# Antimony at a refreezing germanium front: margin comments on $k(V)$

## Problem

A laser pulse has melted the surface of a model germanium layer that contains dilute antimony. The melt refreezes behind a planar front that moves into the liquid at $V =$ 1 m/s. The liquid touching the front holds $C_L =$ 0.1 nm⁻³ of antimony.

The model has these assumed parameters:

- equilibrium partition coefficient at the front temperature, $k_e =$ 0.003;
- interface diffusivity, $D_i =$ 0.6 nm²/ns;
- width of the interface layer, $\lambda =$ 0.3 nm;
- diffusivity in the liquid, $D_L =$ 10 nm²/ns;
- density of atomic sites, the same in solid and liquid, $n =$ 50 nm⁻³.

Concentrations are atoms per volume, and $k = C_S/C_L$ compares the solid just formed with the liquid touching it. All numerical results belong to this model.

**(a)** Derive $k(V)$ for a dilute solute and continuous growth. Find $k$ and $C_S$.

**(b)** At which speeds has $k$ doubled from $k_e$, reached $\sqrt{k_e}$, and come halfway from $k_e$ to 1?

**(c)** The front runs steadily into a deep melt. What is the antimony concentration far from the front, and how much antimony is piled up ahead of it?

**(d)** By how much does $k$ change if the solute is not treated as dilute?

## Solution in comments

### 1. "The front captures solute": how much?

In a time $dt$ the front turns a liquid layer of thickness $V\,dt$ into solid. If no atoms changed places across the interface, this layer would keep the liquid's concentration $C_L$. It ends with $C_S$. The difference has gone back into the liquid, so the exchange flux, counted positive from solid to liquid, is

$$J = V\,(C_L - C_S).$$

The term $-VC_S$ is easily lost. Setting the exchange flux equal to the whole captured flux $VC_L$ would lead, with the exchange law of comment 2, to $k = k_e + V/V_D$. That expression exceeds 1 as soon as $V > (1-k_e)V_D$. Solute that stays in the solid needs no return flux, and the term $-VC_S$ says so.

### 2. "Diffusive exchange": why does one speed serve both directions?

An antimony atom crosses the interface by swapping places with a germanium atom. Let $\Gamma$ be the rate at which an antimony atom on the solid side swaps into the liquid, and $\Gamma'$ the rate for the reverse swap. A layer of width $\lambda$ holds $\lambda C$ solute atoms per area. For a dilute solute nearly every partner is germanium, and to first order in concentration

$$J = \lambda\,(\Gamma C_S - \Gamma' C_L).$$

Two rates appear, but equilibrium ties them together. When the phases coexist at rest, $J = 0$ and $C_S = k_e C_L$, hence $\Gamma' = k_e\Gamma$. The model keeps this ratio at the moving front. With the convention $D_i = \Gamma\lambda^2$,

$$J = V_D\,(C_S - k_e C_L), \qquad V_D = \Gamma\lambda = \frac{D_i}{\lambda}.$$

The units are those of a speed: nm²/ns divided by nm gives nm/ns, which is m/s. Here $V_D$ is 0.6 nm²/ns divided by 0.3 nm, or 2 m/s. The diffusivity in this ratio is that of the interface. The liquid's $D_L$ enters in comment 7.

### 3. "Balancing the two gives": the algebra and the number

Equating the two expressions for $J$ and dividing by $C_L$,

$$V(1-k) = V_D(k-k_e).$$

Collecting the terms in $k$ gives $k(V+V_D) = V + k_eV_D$, and therefore

$$\boxed{k(V) = \frac{k_e + V/V_D}{1 + V/V_D}}$$

For the given front $V/V_D =$ 0.500, so

- $k =$ 0.335;
- $C_S = kC_L =$ 0.0335 nm⁻³, which is 3.35 × 10¹⁹ cm⁻³.

At equilibrium partitioning the same liquid would give a solid with 3.00 × 10¹⁷ cm⁻³. The moving front incorporates 112 times as much.

The balance can be checked from both sides. Rejection by the front gives $V(C_L-C_S) =$ 0.0665 nm⁻² ns⁻¹. The exchange law gives $V_D(C_S-k_eC_L) =$ 0.0665 nm⁻² ns⁻¹.

### 4. "Continuous growth": what does the adjective decide?

It decides how long an atom at the interface has to escape. Follow a patch of the solid-side layer from the moment it freezes with concentration $C_L$. The swaps change its concentration according to

$$\frac{dC}{dt} = -\Gamma\,(C-k_eC_L), \qquad \frac{C(t)}{C_L} = k_e + (1-k_e)e^{-\Gamma t}.$$

Exchange ends when the patch is buried. In continuous growth, burial has the same probability $(V/\lambda)\,dt$ in each interval $dt$, whatever the age of the patch. The ages at burial are then distributed exponentially with mean $\lambda/V$, and the buried solid has

$$k = \int_0^\infty \frac{V}{\lambda}e^{-Vt/\lambda}\left[k_e+(1-k_e)e^{-\Gamma t}\right]dt = k_e + (1-k_e)\frac{V}{V+V_D}.$$

This is the boxed law again, reached without the flux balance.

Suppose instead that each layer is buried after exactly the time $\lambda/V$, as when complete layers follow one another at a regular pace. Then $k = k_e + (1-k_e)e^{-V_D/V}$. With the same parameters this gives 0.138 in place of 0.335. A value of $V_D$ therefore has a meaning together with the growth model to which it belongs.

Continuous growth gives a larger $k$ than burial after a fixed time at every speed plotted, with $k_e =$ 0.003 and $V_D =$ 2 m/s held fixed in both laws. As the front speeds up, the continuous-growth curve leaves $k_e$ early and gradually, while the other stays close to $k_e$ much longer and then climbs steeply. Well above $V_D$ the two curves merge and approach 1.

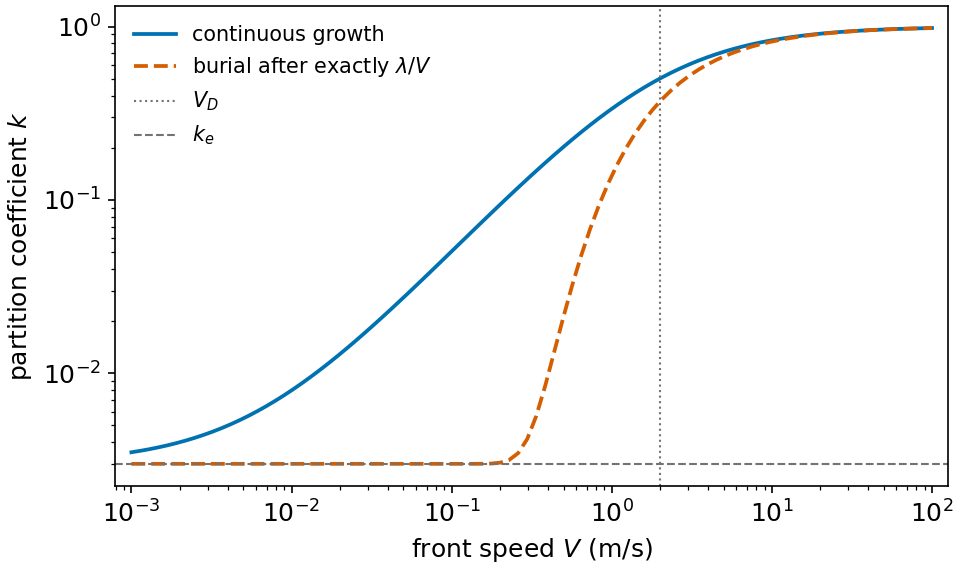

### 5. "Halfway at $V = V_D$": halfway on which scale?

Written as a fraction of the way from $k_e$ to 1, the law is

$$\frac{k-k_e}{1-k_e} = \frac{V/V_D}{1+V/V_D}.$$

The right side equals $\tfrac12$ at $V=V_D$. This is halfway on a linear scale of $k$, where $k = (1+k_e)/2$.

On a logarithmic scale the midpoint between $k_e$ and 1 is $\sqrt{k_e}$. Put $V/V_D = \sqrt{k_e}$ into the law:

$$k = \frac{k_e+\sqrt{k_e}}{1+\sqrt{k_e}} = \sqrt{k_e}.$$

The logarithmic midpoint thus lies at $V = \sqrt{k_e}\,V_D$.

The first doubling comes earlier still. Setting $k = 2k_e$, with $k_e<\tfrac12$, gives $V = k_eV_D/(1-2k_e)$. For the model:

| Condition | $V$ (m/s) | $k$ | $k/k_e$ |
|---|---:|---:|---:|
| $k$ doubled | 0.00604 | 0.00600 | 2 |
| logarithmic midpoint | 0.110 | 0.0548 | 18.3 |
| given front | 1 | 0.335 | 112 |
| linear midpoint, $V=V_D$ | 2 | 0.501 | 167 |

The speed $V_D$ marks the middle of the rise toward 1. It does not mark the onset of departure from equilibrium, which for small $k_e$ is set by $k_eV_D$.

### 6. "Trapping": in what sense is the solute trapped?

Consider the free energy needed to replace a germanium atom by an antimony atom, and take its value in the solid minus its value in the liquid. For dilute solutions this difference varies as the logarithm of the concentration ratio, and it vanishes when that ratio is $k_e$. Hence

$$\Delta\mu = k_BT\ln\frac{k}{k_e}.$$

For the given front $\Delta\mu$ is 4.72 $k_BT$. The sign is positive: the antimony sits in the phase where it costs more free energy. The exchange law can be rewritten as

$$J = V_Dk_eC_L\left(e^{\Delta\mu/k_BT}-1\right),$$

so the swaps carry antimony down this step, toward the liquid. Burial stops them before the step has disappeared. That is the content of the word "trapping".

### 7. "The liquid concentration": at the front or far away?

The $C_L$ in $k$ belongs to the liquid touching the front. Let $z$ be the distance ahead of the front and $C_0$ the concentration far away. In the frame of a steady front, without stirring,

$$D_L\frac{d^2C}{dz^2}+V\frac{dC}{dz}=0, \qquad C(z)=C_0+(C_L-C_0)e^{-Vz/D_L}.$$

The rejected flux must diffuse away at $z=0$:

$$-D_L\left.\frac{dC}{dz}\right|_{0}=V(C_L-C_0)=V(C_L-C_S).$$

Thus $C_S=C_0$. A steady front leaves a solid with the composition of the distant melt, whatever the value of $k$. What $k$ controls is the height of the pile-up, $C_L=C_0/k$.

For the model, $C_0=C_S=$ 0.0335 nm⁻³. The pile-up decays over $D_L/V=$ 10 nm and contains

$$N=\int_0^\infty (C-C_0)\,dz=(C_L-C_0)\frac{D_L}{V},$$

which is 0.665 nm⁻², or 6.65 × 10¹³ cm⁻².

This antimony was withheld from the solid frozen earlier. Let the melt start uniform at $C_0$ and the front run at constant $V$ and $k$ from the beginning. Rejection keeps $C_L\ge C_0$, so the early solid has $C_S\ge kC_0$, and each unit of frozen thickness supplies at most $(1-k)C_0$. Dividing $N=C_0\,\dfrac{1-k}{k}\,\dfrac{D_L}{V}$ by this bound shows that the full pile-up needs a frozen thickness of at least $D_L/(kV)=$ 29.8 nm.

### 8. "Dilute": what was dropped?

Comment 2 took each swap partner to be germanium. Restore the partner's probability, using the site fractions $x=C/n$ and keeping $\Gamma'/\Gamma=k_e$:

$$V(x_L-x_S)=V_D\left[x_S(1-x_L)-k_ex_L(1-x_S)\right].$$

This is linear in $x_S$. Solving for $k=x_S/x_L$,

$$k=\frac{k_e+V/V_D}{1+V/V_D-(1-k_e)x_L}.$$

The boxed law is the limit $x_L\to0$. Here $x_L$ is 0.1 nm⁻³ divided by 50 nm⁻³, or 0.00200, and $k$ becomes 0.33578 instead of 0.33533. The increase is 0.133 %.

## Answers

**(a)** $k=$ 0.335 and $C_S=$ 3.35 × 10¹⁹ cm⁻³.

**(b)** $k$ has doubled at 0.00604 m/s, reaches $\sqrt{k_e}$ at 0.110 m/s, and is halfway to 1 at 2 m/s.

**(c)** The distant melt holds 3.35 × 10¹⁹ cm⁻³, and the pile-up contains 6.65 × 10¹³ cm⁻².

**(d)** Without the dilute approximation $k$ is larger by 0.133 %.